Student: An ion leaves a thin hot track behind it, and the number of thermally activated jumps it causes is supposed to go as the square of the energy deposited per length. But the jump rate is an Arrhenius exponential. How can an exponential turn into a power law?

Lecturer: Through the integration over space and time, which we can do in closed form from four premises.

First, the medium is an infinite, homogeneous, isotropic continuum. Its heat content per volume is CT and its heat flux is −K∇T, where T is the absolute temperature. The volumetric heat capacity C and the conductivity K are positive constants.

Second, the medium is cold: it starts at T = 0. At time t = 0 an energy F per unit length is deposited as heat on an infinite straight line.

Third, the number of jumps per unit volume and unit time is

w(T) = A exp(−Q/(kB T)),

where T is the local temperature at that instant, kB is Boltzmann's constant, and the prefactor A and the activation energy Q are positive constants.

Fourth, the jumps do not act back on the medium. They consume no heat and change none of the constants, and there is no other source or sink of heat.

Student: What is being counted, then? Displaced atoms?

Lecturer: Jump events. An atom that jumps twice is counted twice, even if the second jump takes it back. With r the distance from the line, the number of jumps per unit track length is

η = ∫₀^∞ dt ∫₀^∞ 2πr dr w(T(r, t)).   (1)

So we need T(r, t) first. Conservation of energy says that the heat content changes by minus the divergence of the flux. Nothing varies along the line, so ∇² acts in the plane across it, and

∂T/∂t = D ∇²T,   D = K/C.   (2)

The second premise gives the initial condition T = (F/C) δ(x) δ(y), with x and y Cartesian coordinates in that plane.

Student: Please don't just quote a Gaussian at me.

Lecturer: Take the Fourier transform in the plane, with the convention

G(q₁, q₂, t) = ∫∫ T exp(−iq₁x − iq₂y) dx dy.

Equation (2) becomes ∂G/∂t = −D(q₁² + q₂²)G, and the initial condition becomes G = F/C. Hence

G = (F/C) exp(−D(q₁² + q₂²)t).

The inverse transform is a product of two Gaussian integrals over the whole real axis. Completing the square in the first gives

(1/(2π)) ∫ exp(−Dq₁²t + iq₁x) dq₁ = exp(−x²/(4Dt))/√(4πDt),

and the second is the same with y in place of x. Multiply them, and use r² = x² + y² and CD = K:

T(r, t) = (F/(4πKt)) exp(−r²/(4Dt)).   (3)

The exponential integrates over the plane to 4πDt, so the heat per unit length is C × F/(4πKt) × 4πDt = F at every t > 0, as the fourth premise demands.

Student: Putting (3) into the rate gives an exponential of an exponential. That doesn't look integrable in closed form.

Lecturer: Choose variables that fit the problem. The rate has one temperature scale, T_Q = Q/kB. On the axis the temperature is F/(4πKt), and it falls to T_Q at the time

τ = kB F/(4πKQ).   (4)

At that time the Gaussian in (3) has a 1/e radius R given by

R² = 4Dτ = kB F/(πCQ).   (5)

Now set s = t/τ and u = r²/(4Dt), each running from 0 to ∞. Equation (3) reads T = T_Q exp(−u)/s, so

Q/(kB T) = s exp(u).

At fixed t the area element is 2πr dr = 4πDt du = πR² s du, and the time element is dt = τ ds. Equation (1) becomes

η = A πR² τ J,   J = ∫₀^∞ s ds ∫₀^∞ du exp(−s exp(u)).   (6)

All the parameters now stand in front, and J is a pure number.

Student: The integral over u is still the double exponential.

Lecturer: Then do the integral over s first. The integrand is continuous and non-negative, so Tonelli's theorem allows the exchange. For any b > 0, one integration by parts gives ∫₀^∞ s exp(−bs) ds = 1/b². Here b = exp(u), so

J = ∫₀^∞ exp(−2u) du = 1/2.

Insert this, with (4) and (5), into (6):

η = (A/2) × (kB F/(CQ)) × (kB F/(4πKQ)),

that is,

η = A kB² F²/(8πKCQ²).   (7)

This is Vineyard's jump count for a cylindrical spike. The units agree: A is a number per volume and time, πR²τ is an area times a time, and the product is a number per length.

Student: So where did the Arrhenius factor go?

Lecturer: Into the number J. What remains is an area πR² and a duration τ, each proportional to F/Q, and their product gives the square. The conductivity enters through the duration, while the heat capacity enters through the area. One consequence is that concentrating the energy raises the count. Share the same F among N independent tracks whose temperature fields do not add, and each gives η/N², so together they give η/N.

Student: I distrust a result that comes out of swapping two integrals. Can you get it another way, and show me at which temperatures the jumps happen?

Lecturer: One calculation does both. Pick a temperature θ and ask how much area is hotter than θ, and for how long. The axis stays above θ until the time t₁ = F/(4πKθ). For t < t₁, equation (3) gives T > θ where u < ln(t₁/t), which is a disc of area 4πDt ln(t₁/t). Call the time integral of this area Ω(θ). With z = t/t₁ and ∫₀¹ z ln(1/z) dz = 1/4,

Ω(θ) = 4πD t₁² × 1/4 = F²/(16πKCθ²).   (8)

The part of area times time spent between θ and θ + dθ is −(dΩ/dθ) dθ, and throughout that part the rate is w(θ). The jumps made in this interval therefore number

dη = A exp(−Q/(kB θ)) F²/(8πKCθ³) dθ.

Put ξ = Q/(kB θ). Then dθ/θ³ has the magnitude (kB/Q)² ξ dξ, and

dη = [A kB² F²/(8πKCQ²)] ξ exp(−ξ) dξ.   (9)

The integral of ξ exp(−ξ) from 0 to ∞ is 1, and we have (7) again.

Student: And ξ exp(−ξ) is then the distribution of the jumps over temperature.

Lecturer: Yes, and it contains none of F, K and C. Jumps made below the temperature θ have values of Q/(kB T) above ξ, so integrating (9) from ξ to ∞ gives their fraction as

P(ξ) = (1 + ξ) exp(−ξ).   (10)

The fraction made above T_Q is 1 − P(1) = 1 − 2/e, or 26.4 percent. The fraction made below T_Q/5 is P(5), or 4.04 percent. Solving P = 1/2 shows that half of the jumps are made above 0.596 T_Q. 

Student: But a wafer isn't at absolute zero. Why not add a starting temperature T₀?

Lecturer: Equation (2) is linear, so T₀ would add to (3). The rate would then be at least w(T₀) > 0 at every point and every time, and the integral (1) over an infinite plane and an infinite time would diverge. The cold medium is the premise that makes the total finite and assigns every jump to the track.

Student: Then here is a worse problem. Your temperature on the axis is infinite at t = 0. Isn't the count produced by that singularity?

Lecturer: The rate is bounded by A, however high T becomes, but we can remove the singularity and see what changes. Replace the line in the second premise by a Gaussian of radius a that carries the same F:

T(r, 0) = T_a exp(−r²/a²),   T_a = F/(πCa²).

This is the profile (3) at the time t₀ = a²/(4D). The new spike therefore evolves as the line spike does from t₀ onward, and its count η_a is (6) with the integral over s starting at

s₀ = t₀/τ = a²/R² = Q/(kB T_a).   (11)

This time do the integral over u first. The substitution v = s exp(u) has du = dv/v and turns it into the exponential integral

E₁(s) = ∫ₛ^∞ (exp(−v)/v) dv.

Since J = 1/2 for the line, the ratio g = η_a/η is the integral of 2s E₁(s) from s₀ to ∞. Integrate by parts, using dE₁/ds = −exp(−s)/s. The boundary term s² E₁(s) vanishes at infinity, because E₁(s) < exp(−s)/s, and contributes −s₀² E₁(s₀) at the lower end. The remaining integrand is s exp(−s), which we have just met in (10). Therefore

η_a = η g(s₀),   g(s₀) = (1 + s₀) exp(−s₀) − s₀² E₁(s₀).   (12)

Student: And does that go back to (7) for a thin track?

Lecturer: It does. The same bound on E₁ makes the last term vanish as s₀ → 0, so g → 1. The count is the finite limit of counts for spikes with no singularity. Also dg/ds₀ = −2s₀ E₁(s₀) is negative, so (7) is an upper bound for Gaussian tracks of any radius.

Equation (12) also answers your first question from the other side. The square law is the limit a ≪ R, which by (11) means kB T_a ≫ Q. For a wide, tepid track, g lies below (1 + s₀) exp(−s₀), and exp(−s₀) is the Arrhenius factor at the initial axis temperature. The exponential drops out of the count when the track starts well above T_Q and cools through the whole distribution (9).

Student: Then give me numbers for a dense arsenic cascade track in silicon.

Lecturer: We take a model medium with two compiled values for silicon: the conductivity K = 130 W/(m K) (Ioffe Institute), which the first premise holds constant at all temperatures, and the Debye temperature T_D = 645 K (Råsander 2015). The rest is assumed. The arsenic ion enters through an assumed heat deposit F = 1.5 keV/nm and an assumed initial radius a = 2 nm. We assume an atomic density n = 5 × 10²² cm⁻³, a heat capacity C = 3n kB, and an activation energy Q = 1 eV. For the prefactor we assume A = nν, with one attempt frequency ν = kB T_D/h per atom, where h is Planck's constant. The results are those of this model.

These inputs give C = 2.07 J/(cm³ K), ν = 1.34 × 10¹³ s⁻¹ and T_Q = 1.16 × 10⁴ K. From (4) and (5), the duration is τ = 12.7 fs and the radius is R = 1.78 nm. The density cancels between A and C in (7), and since nπR² = F/(3Q), the count can be written

η = ν kB F²/(24πKQ²) = ντ F/(6Q).   (13)

For the line deposit this is η = 42.6 jumps per nanometre of track.

Student: But ντ is 0.170. Your spike time is shorter than one attempt period.

Lecturer: It is, so the count rests on the third premise, that the rate follows the temperature instantly, and on the constant K that we chose. By (4), τ reaches 1/ν if the conductivity is lowered to ν kB F/(4πQ) = 22.1 W/(m K). By (13) the line count there is F/(6Q) = 250 per nanometre, and between the two conductivities it scales as 1/K.

Student: And with the finite radius?

Lecturer: The initial axis temperature is T_a = 9230 K, so s₀ = 1.26, and (12) gives g = 0.413. That factor is the same for both conductivities, because s₀ does not contain K. With the compiled conductivity, the model arsenic track of radius 2 nm makes η_a = 17.6 jumps per nanometre, against 42.6 for the same heat deposited on a line.

The deposit F is varied in the figure, with K = 130 W/(m K), Q = 1 eV, C and A held fixed, to compare the line count (7), a straight line of slope 2 on these logarithmic axes, with the count (12) for tracks of radius 1 nm and 2 nm. The wider track starts with kB T_a = Q at the marked value F = 1.88 keV/nm, and the narrower one at a quarter of that. Well above its threshold each track joins the square law, while below it the Arrhenius factor returns and the count falls far under the line.

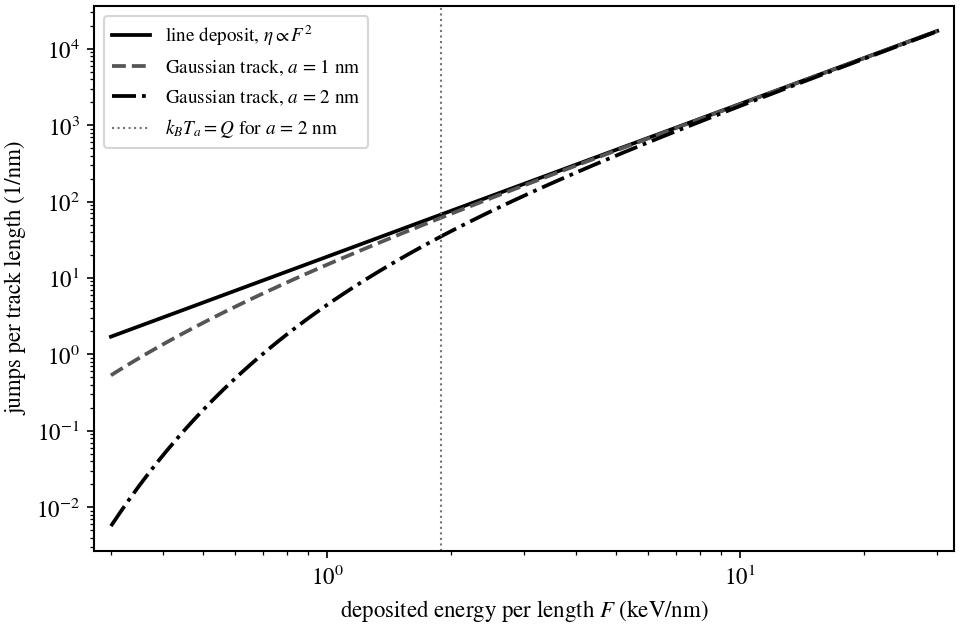

